# Reciprocity of cross-polarised specular reflection

This page derives two relations between the cross-polarised reflection coefficients of a film stack or grating and applies them to a symmetric line grating. For a reciprocal sample,

$$r_{ps}(\varphi)=-r_{sp}(\varphi+\pi),$$

and if the sample also has a twofold axis along its normal, then $r_{ps}(\varphi)=-r_{sp}(\varphi)$ at every azimuth.

**Premises.** The sample is linear and constant in time, has the permeability of vacuum, and has a symmetric relative permittivity tensor, $\varepsilon=\varepsilon^T$, which may be complex. It is uniform or periodic in its plane and has finite thickness. Above it is vacuum, below it a homogeneous isotropic substrate. The incident field is a plane wave at an angle of incidence $0<\theta<\pi/2$.

**Conventions.** Fields vary as $e^{-i\omega t}$, $k_0=\omega/c$, and $\mathbf h=Z_0\mathbf H$ is the magnetic field scaled by the vacuum impedance $Z_0$. The axes $\hat u,\hat v,\hat z$ are fixed to the sample, with $\hat z$ pointing out of it. The azimuth $\varphi$ runs from $\hat u$ to the in-plane direction of propagation $\hat\kappa=(\cos\varphi,\sin\varphi,0)$. In $r_{ps}$ the first index is the outgoing polarisation and the second the incident one. Dots between complex vectors imply no complex conjugation.

## Problem 1: the axes after half a turn

Let $S=\sin\theta$ and $C=\cos\theta$. The incident and reflected directions are $\hat k_i=S\hat\kappa-C\hat z$ and $\hat k_r=S\hat\kappa+C\hat z$. Both beams use $\hat s=\hat z\times\hat\kappa$, and each has its own $\hat p=\hat s\times\hat k$. Find the axes for the azimuth $\varphi+\pi$.

**Solution.** The cross products give

$$\hat s=(-\sin\varphi,\cos\varphi,0),\qquad \hat p_i=-C\hat\kappa-S\hat z,\qquad \hat p_r=C\hat\kappa-S\hat z .$$

In both beams $(\hat p,\hat s,\hat k)$ is a right-handed set of unit vectors. Half a turn replaces $\hat\kappa$ by $-\hat\kappa$. With primes for the new azimuth,

$$\hat k_i'=-\hat k_r,\quad \hat k_r'=-\hat k_i,\quad \hat s'=-\hat s,\quad \hat p_i'=\hat p_r,\quad \hat p_r'=\hat p_i .$$

The experiment at $\varphi+\pi$ therefore runs the first light path backwards. The $p$ axes of the two beams change places, while the $s$ axis changes sign. This one sign produces the minus sign in the result.

## Problem 2: a conserved flux between two experiments

Field 1 is the full solution for incidence at $\varphi$, and field 2 is the full solution for incidence at $\varphi+\pi$. Show that their specular parts in vacuum obey

$$\mathbf E_1^{in}\cdot\mathbf E_2^{out}=\mathbf E_1^{out}\cdot\mathbf E_2^{in}.$$

**Solution.** Maxwell's equations read $\nabla\times\mathbf E=ik_0\mathbf h$ and $\nabla\times\mathbf h=-ik_0\varepsilon\mathbf E$. Expanding the divergence, the magnetic terms cancel and

$$\nabla\cdot(\mathbf E_1\times\mathbf h_2-\mathbf E_2\times\mathbf h_1)=ik_0\left(\mathbf E_1\cdot\varepsilon\mathbf E_2-\mathbf E_2\cdot\varepsilon\mathbf E_1\right)=0 .$$

The last step uses $\varepsilon=\varepsilon^T$. Absorption does not enter it, because a complex tensor can be symmetric.

Integrate over one unit cell, from a plane in the vacuum to a plane in the substrate. The two fields have opposite Bloch wavevectors, so their product is periodic and the side faces cancel. For a uniform sample any rectangle serves as the cell. Hence the cell average

$$W=\langle\hat z\cdot(\mathbf E_1\times\mathbf h_2-\mathbf E_2\times\mathbf h_1)\rangle$$

is the same on both planes.

In a homogeneous isotropic medium each field is a sum of plane waves. A pair of waves survives the average if its in-plane wavevectors add to zero. Take such a pair, with vertical components $w_1$ and $w_2$. Using $\mathbf h=\mathbf k\times\mathbf E/k_0$,

$$k_0W=(w_2-w_1)\,\mathbf E_1\cdot\mathbf E_2-E_{2z}\,\mathbf k_2\cdot\mathbf E_1+E_{1z}\,\mathbf k_1\cdot\mathbf E_2 .$$

The in-plane wavevectors have equal length, so $w_2=\pm w_1$. This leaves two cases.

* **Same vertical sense, $w_2=w_1=w$.** Here $\mathbf k_1+\mathbf k_2=2w\hat z$. Since each field is transverse to its own wavevector, $\mathbf k_2\cdot\mathbf E_1=2wE_{1z}$ and $\mathbf k_1\cdot\mathbf E_2=2wE_{2z}$. The terms cancel and $W=0$.
* **Opposite sense, $w_2=-w_1$.** Here $\mathbf k_2=-\mathbf k_1$, both fields are transverse to both wavevectors, and $k_0W=-2w_1\,\mathbf E_1\cdot\mathbf E_2$.

In the substrate all waves of both fields travel or decay downwards. Each surviving pair belongs to the first case, so $W=0$ there and hence in the vacuum too.

In the vacuum the diffracted orders all travel or decay upwards. Their pairs also belong to the first case and drop out. So do the pairs of the two incident waves and of the two specular waves. Two pairs remain. The incident wave of field 1 has $w_1=-k_0C$ and meets the specular wave of field 2. The specular wave of field 1 has $w_1=+k_0C$ and meets the incident wave of field 2. Therefore

$$0=k_0W=2k_0C\left(\mathbf E_1^{in}\cdot\mathbf E_2^{out}-\mathbf E_1^{out}\cdot\mathbf E_2^{in}\right),$$

and $C>0$ gives the claim.

## Problem 3: from fields to coefficients

Write the outgoing amplitudes as $b=Ra$, with $a=(a_p,a_s)^T$, $b=(b_p,b_s)^T$ and

$$R=\begin{pmatrix}r_{pp}&r_{ps}\\ r_{sp}&r_{ss}\end{pmatrix}.$$

Find the relation between $R(\varphi)$ and $R(\varphi+\pi)$.

**Solution.** Field 1 has $\mathbf E_1^{in}=a_p\hat p_i+a_s\hat s$ and $\mathbf E_1^{out}=b_p\hat p_r+b_s\hat s$. Problem 1 turns the axes of field 2 into those of field 1:

$$\mathbf E_2^{in}=a_p'\hat p_r-a_s'\hat s,\qquad \mathbf E_2^{out}=b_p'\hat p_i-b_s'\hat s .$$

In each product of Problem 2 the propagation phases cancel, because the two wavevectors are opposite. With $\sigma=\mathrm{diag}(1,-1)$ the equality becomes

$$a^T\sigma R(\varphi+\pi)\,a'=a^TR(\varphi)^T\sigma\,a' .$$

It holds for all $a$ and $a'$, and $\sigma^2=1$, so

$$R(\varphi+\pi)=\sigma R(\varphi)^T\sigma .$$

Entry by entry, $r_{pp}$ and $r_{ss}$ are unchanged by half a turn, and

$$r_{ps}(\varphi)=-r_{sp}(\varphi+\pi),\qquad r_{sp}(\varphi)=-r_{ps}(\varphi+\pi).$$

The sign belongs to the axes of Problem 1. If $\hat p_r$ is reversed and $\hat p_i$ kept, $r_{ps}$ changes sign and $r_{sp}$ does not. The relation then reads $r_{ps}(\varphi)=+r_{sp}(\varphi+\pi)$. Compare the axes first when data from two programs differ by this sign.

## Problem 4: what the shape of the lines adds

Lines run along $\hat v$ and repeat along $\hat u$. They are made of a material with scalar permittivity. Find the consequences of (a) a profile symmetric under $u\to-u$ and (b) the uniformity along $\hat v$.

**Solution.** (a) Half a turn about $\hat z$ sends $(u,v)$ to $(-u,-v)$. The lines are uniform along $\hat v$, so a symmetric profile is mapped onto itself: the grating has a twofold axis. Rotate the whole experiment, sample included. The polarisation axes turn with $\hat\kappa$, so the coefficients stay the same while the azimuth becomes $\varphi+\pi$. The sample is unchanged, hence $R(\varphi+\pi)=R(\varphi)$. The lateral position of the axis does not matter, because a lateral shift gives the incident and specular waves the same phase. With Problem 3,

$$r_{ps}(\varphi)=-r_{sp}(\varphi)\quad\text{at every azimuth}.$$

(b) The mirror $M$ that reverses $\hat v$ maps lines of any profile onto themselves and sends $\varphi$ to $-\varphi$. A mirror obeys $M(\mathbf a\times\mathbf b)=-M\mathbf a\times M\mathbf b$. It therefore sends $\hat s(\varphi)$ to $-\hat s(-\varphi)$ and each $\hat p(\varphi)$ to $\hat p(-\varphi)$. This gives

$$R(-\varphi)=\sigma R(\varphi)\sigma .$$

At $\varphi=0$ the cross coefficients equal their own negatives and vanish. At $\varphi=\pi/2$ the azimuths $-\varphi$ and $\varphi+\pi$ coincide. Combining with Problem 3 gives $R=R^T$, so $r_{ps}=r_{sp}$ there. If the profile is symmetric as well, (a) makes both vanish at $\varphi=\pi/2$.

## Problem 5: a grating model that can be solved

Let the pitch be vanishingly small compared with the wavelength. Lines of permittivity $\varepsilon_s$ fill a fraction $f$ of a layer of thickness $d$, with vacuum in the gaps and a substrate of permittivity $\varepsilon_s$. The sidewalls have the normal $\hat n=\hat u\cos\beta+\hat z\sin\beta$, so $\beta=0$ means upright, symmetric lines. Set up the calculation of $R$.

**Solution.** The tangential $\mathbf E$ and the normal $\mathbf D$ are equal in lines and gaps. Averaging the other components gives the layer tensor

$$\varepsilon=\varepsilon_o\mathbb 1+(\varepsilon_n-\varepsilon_o)\hat n\hat n^T,\quad \varepsilon_o=f\varepsilon_s+1-f,\quad \frac1{\varepsilon_n}=\frac f{\varepsilon_s}+1-f .$$

It is symmetric, so Problem 3 applies to this layer. Use components 1, 2, 3 along $\hat\kappa,\hat s,\hat z$. Then $\hat n=(\cos\beta\cos\varphi,\,-\cos\beta\sin\varphi,\,\sin\beta)$.

All fields vary in the plane as $e^{ik_0Sx_1}$. Maxwell's equations give $h_3=SE_2$ and

$$E_3=-\frac{\varepsilon_{31}E_1+\varepsilon_{32}E_2+Sh_2}{\varepsilon_{33}} .$$

The remaining four components form $\psi=(E_1,E_2,h_1,h_2)^T$, with $d\psi/dz=ik_0\Delta\psi$ and

$$\Delta=\begin{pmatrix}0&0&0&1\\0&0&-1&0\\-\varepsilon_{21}&S^2-\varepsilon_{22}&0&0\\ \varepsilon_{11}&\varepsilon_{12}&0&0\end{pmatrix}-\frac1{\varepsilon_{33}}\begin{pmatrix}S\\0\\-\varepsilon_{23}\\ \varepsilon_{13}\end{pmatrix}\begin{pmatrix}\varepsilon_{31}&\varepsilon_{32}&0&S\end{pmatrix}.$$

Let $q=\sqrt{\varepsilon_s-S^2}$ with $\mathrm{Im}\,q\ge0$. The waves outside the layer are

| wave | $p$ | $s$ |
|---|---|---|
| incident | $(-C,0,0,1)$ | $(0,1,C,0)$ |
| reflected | $(C,0,0,1)$ | $(0,1,-C,0)$ |
| transmitted | $(-q/\varepsilon_s,0,0,1)$ | $(0,1,q,0)$ |

Collect each row of the table as the two columns of a matrix: $A_i$, $A_r$, $A_t$. Continuity of $\psi$ at both faces of the layer requires

$$A_i\,a+A_r\,b=e^{ik_0d\Delta}A_t\,t .$$

These are four linear equations for the reflected amplitudes $b$ and the transmitted amplitudes $t$. Solving them for $a=(1,0)^T$ and $a=(0,1)^T$ gives the two columns of $R$. For $d=0$ they reduce to the Fresnel coefficients in the present signs,

$$r_{pp}=\frac{\varepsilon_sC-q}{\varepsilon_sC+q},\qquad r_{ss}=\frac{C-q}{C+q},\qquad r_{ps}=r_{sp}=0 .$$

## Problem 6: symmetric silicon lines at 45° azimuth and 500 nm

Apply the result to a model of a silicon grating with $\theta=$ 65°, $d=$ 100 nm and $f=$ 0.5. Compare upright lines with lines slanted by $\beta=$ 10°. Then find a pair of readings that separates the two shapes.

**Solution.** The photon energy is 2.48 eV. It exceeds the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so absorption across the gap is allowed by energy. The model therefore takes a complex permittivity, with an assumed real part of 18 and an assumed imaginary part of 0.5. The coefficients below belong to this model.

Before any computation, Problem 4 fixes the outcome for upright lines: $r_{ps}=-r_{sp}$ at this azimuth. The equations of Problem 5 give

| lines | azimuth | Re $r_{ps}$ | Im $r_{ps}$ | Re $r_{sp}$ | Im $r_{sp}$ |
|---|---|---|---|---|---|
| upright | 45° | −0.422 | −0.00141 | 0.422 | 0.00141 |
| slanted | 45° | −0.389 | −0.0249 | 0.449 | −0.00522 |
| slanted | 225° | −0.449 | 0.00522 | 0.389 | 0.0249 |

In the first row the two coefficients are opposite. Both cross-polarised reflectances of the upright lines are therefore equal, $|r_{ps}|^2=|r_{sp}|^2=$ 0.178.

In the second row the twofold axis is gone, and the sum no longer vanishes: $|r_{ps}+r_{sp}|=$ 0.0671. Reciprocity still holds. It links the second row to the third, where $r_{ps}$ of one row is the negative of $r_{sp}$ of the other.

For the readings, set the polariser along $\hat p_i\cos\alpha+\hat s\sin\alpha$ and the analyser along $\hat p_r\cos\alpha+\hat s\sin\alpha$. The transmitted amplitude is

$$A(\alpha)=r_{pp}\cos^2\alpha+r_{ss}\sin^2\alpha+(r_{ps}+r_{sp})\sin\alpha\cos\alpha,$$

so that

$$A(\alpha)-A(-\alpha)=(r_{ps}+r_{sp})\sin2\alpha .$$

For upright lines the right-hand side is zero, and the intensities at $\alpha$ and $-\alpha$ agree. At $\alpha=\pm\pi/4$, relative to the intensity behind the polariser, the model gives:

* upright lines: 0.207 at both settings;
* slanted lines: 0.179 at $+\pi/4$ and 0.233 at $-\pi/4$.

Under the premises of this page, unequal intensities at $\pm\alpha$ imply $r_{ps}+r_{sp}\ne0$, and hence a sample without a twofold axis along its normal.

The angle $\alpha$ runs from 0 to $\pi/2$ in the plot of the intensity $|A(\pm\alpha)|^2$, for an azimuth of 45°, $\theta=$ 65°, a wavelength of 500 nm, $d=$ 100 nm, $f=$ 0.5, the permittivity assumed above and, for the slanted lines, $\beta=$ 10°. One curve serves both signs of $\alpha$ for the upright lines. The slanted lines need two, which meet at $\alpha=0$ and $\alpha=\pi/2$, where $\sin2\alpha$ vanishes, and are apart at the marked setting $\alpha=\pi/4$.

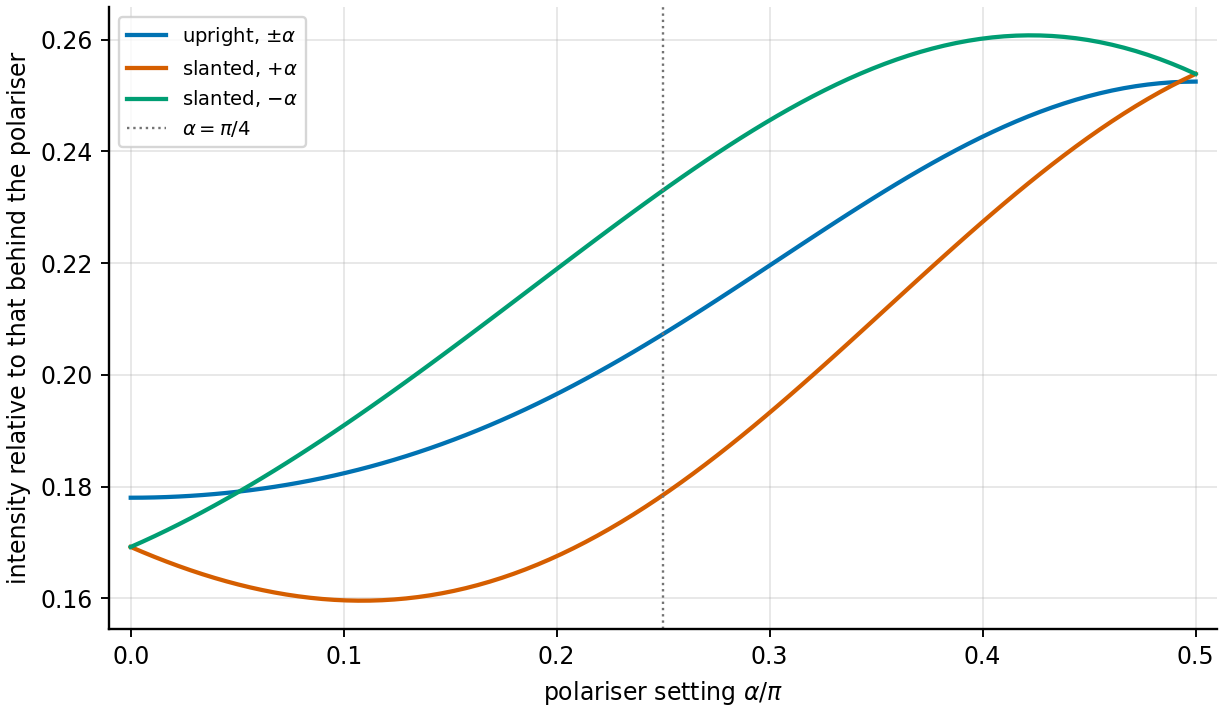

